## Logarithmic signal droop from dielectric absorption

A floating storage node can lose voltage without losing charge. Slow polarisation in the capacitor dielectric binds a growing part of the stored charge, and the voltage falls to compensate. The loss follows from the relaxation current after a voltage step together with charge conservation on the isolated node.

### Premises and conventions

1. The counter-electrode is at a fixed potential, and $V(t)$ is the storage-node voltage relative to it. $Q(t)$ is the charge supplied to the node through the access transistor, counted from the relaxed state.
2. The dielectric responds linearly, causally and with time-independent properties.
3. A step of height $V_0$ applied at $t=0$ to a relaxed capacitor produces an immediate charge $CV_0$, followed by the relaxation current
$$i(t)=\frac{BV_0}{t},\qquad t>t_0 .$$
The constant $B$ has the dimension of a capacitance. All charge that responds within the short time $t_0$ is counted in $C$.
4. The cell is relaxed before $t=0$, with $V=0$ at all earlier times. It is held at $V_0>0$ for $0<t<t_w$, with $t_w\ge t_0$, and then floats for a time $t_h$.
5. While the node floats, no charge enters or leaves it: conduction through the dielectric and the transistor, and charge injection at switch-off, are set to zero.

The time $t_0$ is needed because the integral of $1/t$ diverges at $t=0$. With it, the slow charge per volt at time $t$ after a step is

$$f(t)=\begin{cases}0, & 0\le t\le t_0,\\[2pt] B\ln(t/t_0), & t\ge t_0,\end{cases}$$

whose derivative is $B/t$ for $t>t_0$, as premise 3 requires.

### Charge balance on the floating node

By linearity, the charge after any voltage history is the sum of the responses to its steps:

$$Q(t)=C\,V(t)+\int_{-\infty}^{t} f(t-t')\,\mathrm dV(t').$$

At the end of the write there has been one step, of height $V_0$ and age $t_w$, so

$$Q(t_w)=CV_0+V_0f(t_w).$$

Let $u=t-t_w$ be the time since the node was isolated, and write $V=V_0-v(u)$, where $v$ is the voltage loss. Since $f(0)=0$, the slow charge cannot jump at isolation. Conservation of $Q$ then makes $V$ continuous, so $v(0)=0$. During the hold,

$$Q(t_w+u)=C\,[V_0-v(u)]+V_0f(t_w+u)-\int_0^u f(u-s)\,v'(s)\,\mathrm ds .$$

The last term is the response to the falling voltage itself. Setting $Q(t_w+u)=Q(t_w)$ gives

$$C\,v(u)+\int_0^u f(u-s)\,v'(s)\,\mathrm ds=V_0\,[f(t_w+u)-f(t_w)].$$

Because $t_w\ge t_0$, both values of $f$ on the right lie on its logarithmic branch. Their difference is the integral of the original step current over the hold:

$$V_0\,[f(t_w+u)-f(t_w)]=\int_{t_w}^{t_w+u}\frac{BV_0}{t}\,\mathrm dt
=BV_0\ln\!\left(1+\frac{u}{t_w}\right).$$

The cutoff $t_0$ has cancelled from this driving term.

On the left, integrate by parts. The boundary terms vanish because $f(0)=0$ and $v(0)=0$. The derivative of $f$ is zero for ages below $t_0$ and $B/(u-s)$ for ages above it. With $b=B/C$, the balance becomes, for $u>t_0$,

$$v(u)+b\int_0^{u-t_0}\frac{v(s)}{u-s}\,\mathrm ds
=bV_0\ln\!\left(1+\frac{u}{t_w}\right).\tag{1}$$

For $u\le t_0$ the integral is absent. Equation (1) determines $v$ uniquely: the integral uses values of $v$ at least $t_0$ earlier, so the solution can be built up in successive intervals of length $t_0$, and it is continuous.

### First-order solution

The right side of (1) is proportional to $b$, so $v$ starts at order $b$. The integral term carries another factor $b$ and therefore starts at order $b^2$. At first order it drops out:

$$\boxed{\,v_1(t_h)=V_0\,\frac{B}{C}\,\ln\!\left(1+\frac{t_h}{t_w}\right)}\tag{2}$$

This ordering can be made quantitative. Take $t_h>t_0$ and let $M$ be the largest value of $|v|$ during the hold. The weight in (1) integrates to

$$\int_0^{u-t_0}\frac{\mathrm ds}{u-s}=\ln\frac{u}{t_0}\le\ln\frac{t_h}{t_0}.$$

Define $\varepsilon=b\ln(t_h/t_0)$ and assume $\varepsilon<1$. Since $v_1(u)$ increases with $u$, equation (1) gives $M\le v_1(t_h)+\varepsilon M$, hence $M\le v_1(t_h)/(1-\varepsilon)$. The neglected integral term is at most $\varepsilon M$, so

$$|v(t_h)-v_1(t_h)|\le\frac{\varepsilon}{1-\varepsilon}\,v_1(t_h).\tag{3}$$

At fixed times and fixed $V_0$, the right side is of order $b^2$, which proves that (2) is the first-order result.

### The second-order term and the choice of cutoff

Inserting $v_1$ into the integral in (1) gives

$$v(t_h)=v_1(t_h)-b^2V_0J+O(b^3),\qquad
J=\int_0^{t_h-t_0}\frac{\ln(1+s/t_w)}{t_h-s}\,\mathrm ds .$$

To evaluate $J$, set $y=t_h-s$ and $a=t_w+t_h$. The logarithm splits as

$$\ln\frac{a-y}{t_w}=\ln\frac{a}{t_w}+\ln\!\left(1-\frac ya\right).$$

With the dilogarithm $\mathrm{Li}_2(z)=-\int_0^z x^{-1}\ln(1-x)\,\mathrm dx$, integration over $y$ from $t_0$ to $t_h$ yields

$$J=\ln\!\left(1+\frac{t_h}{t_w}\right)\ln\frac{t_h}{t_0}
-\mathrm{Li}_2\!\left(\frac{t_h}{a}\right)+\mathrm{Li}_2\!\left(\frac{t_0}{a}\right).\tag{4}$$

The integrand of $J$ is positive for $s>0$, so the second-order term reduces the loss: as the voltage falls, it drives less relaxation.

The cutoff appears in (4) but not in (2). Suppose another time $t_0'\le t_w$ is chosen to separate fast from slow charge. The total charge per volt at a later time $t$ must be unchanged,

$$C+B\ln\frac{t}{t_0}=C'+B\ln\frac{t}{t_0'},
\qquad\text{so}\qquad C'=C+B\ln\frac{t_0'}{t_0}.$$

Thus $B/C'$ and $B/C$ differ at second order in $b$, and the first-order loss does not depend on the choice.

### Time course of the loss

The write time sets the time scale because relaxation that takes place during the write is supplied by the driver. At fixed hold time,

$$\frac{\partial v_1}{\partial t_w}=-\frac{bV_0t_h}{t_w(t_w+t_h)}<0,$$

so a longer write reduces the later droop.

Half of the first-order loss has occurred at the time $t_{1/2}$ for which $\ln(1+t_{1/2}/t_w)=\tfrac12\ln(1+t_h/t_w)$. Exponentiation gives

$$t_{1/2}=t_w\left(\sqrt{1+\frac{t_h}{t_w}}-1\right).\tag{5}$$

### Numerical illustration: an embedded DRAM cell

Consider a model HfO$_2$ embedded DRAM cell written for $t_w=$ 2 ns and floated for $t_h=$ 40 µs. The assumed parameters are a written voltage $V_0=$ 1 V, a capacitance $C=$ 10 fF, a relaxation constant $B=$ 0.02 fF and a cutoff $t_0=$ 0.1 ns. The results therefore belong to this model cell.

The ratio $B/C$ is 0.00200, and the logarithm in (2) is 9.90. The first-order loss is

$$v_1=V_0\,\frac BC\ln\!\left(1+\frac{t_h}{t_w}\right)=19.8\ \text{mV}.$$

For the bound, $\varepsilon=$ 0.0258, and (3) limits the difference between the full solution of (1) and $v_1$ to 0.525 mV. The second-order term from (4) lowers the loss by 0.504 mV, giving 19.3 mV through second order.

By (5), half of the first-order loss has occurred after 281 ns of the 40 µs hold.

How much does a longer write reduce the droop? The plot shows the first-order loss (2) against the hold time for write times of 2 ns, 20 ns and 200 ns, with $V_0=$ 1 V and $B/C=$ 0.00200 held fixed. Each curve stays low until $t_h$ becomes comparable to $t_w$ and then approaches a straight line on the logarithmic time axis, where a tenfold longer write lowers the loss by nearly 4.6 mV.

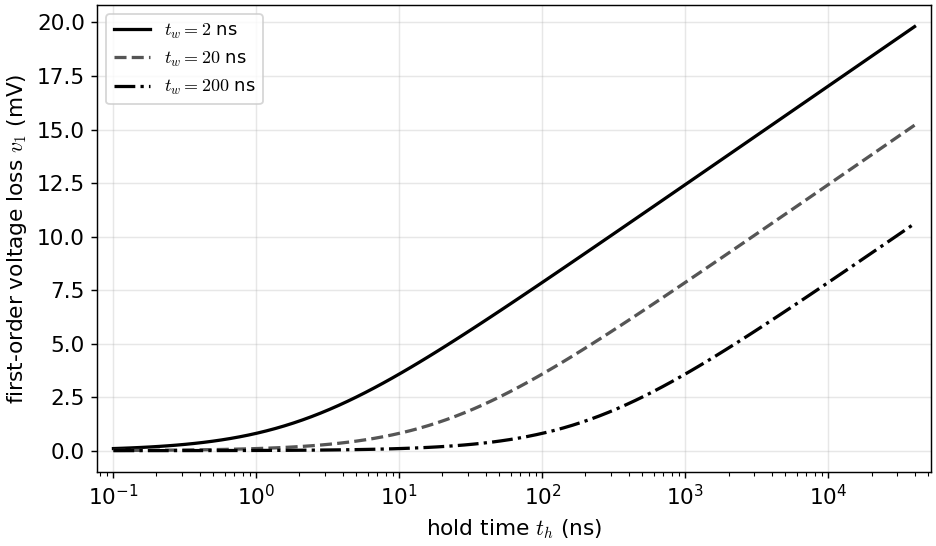

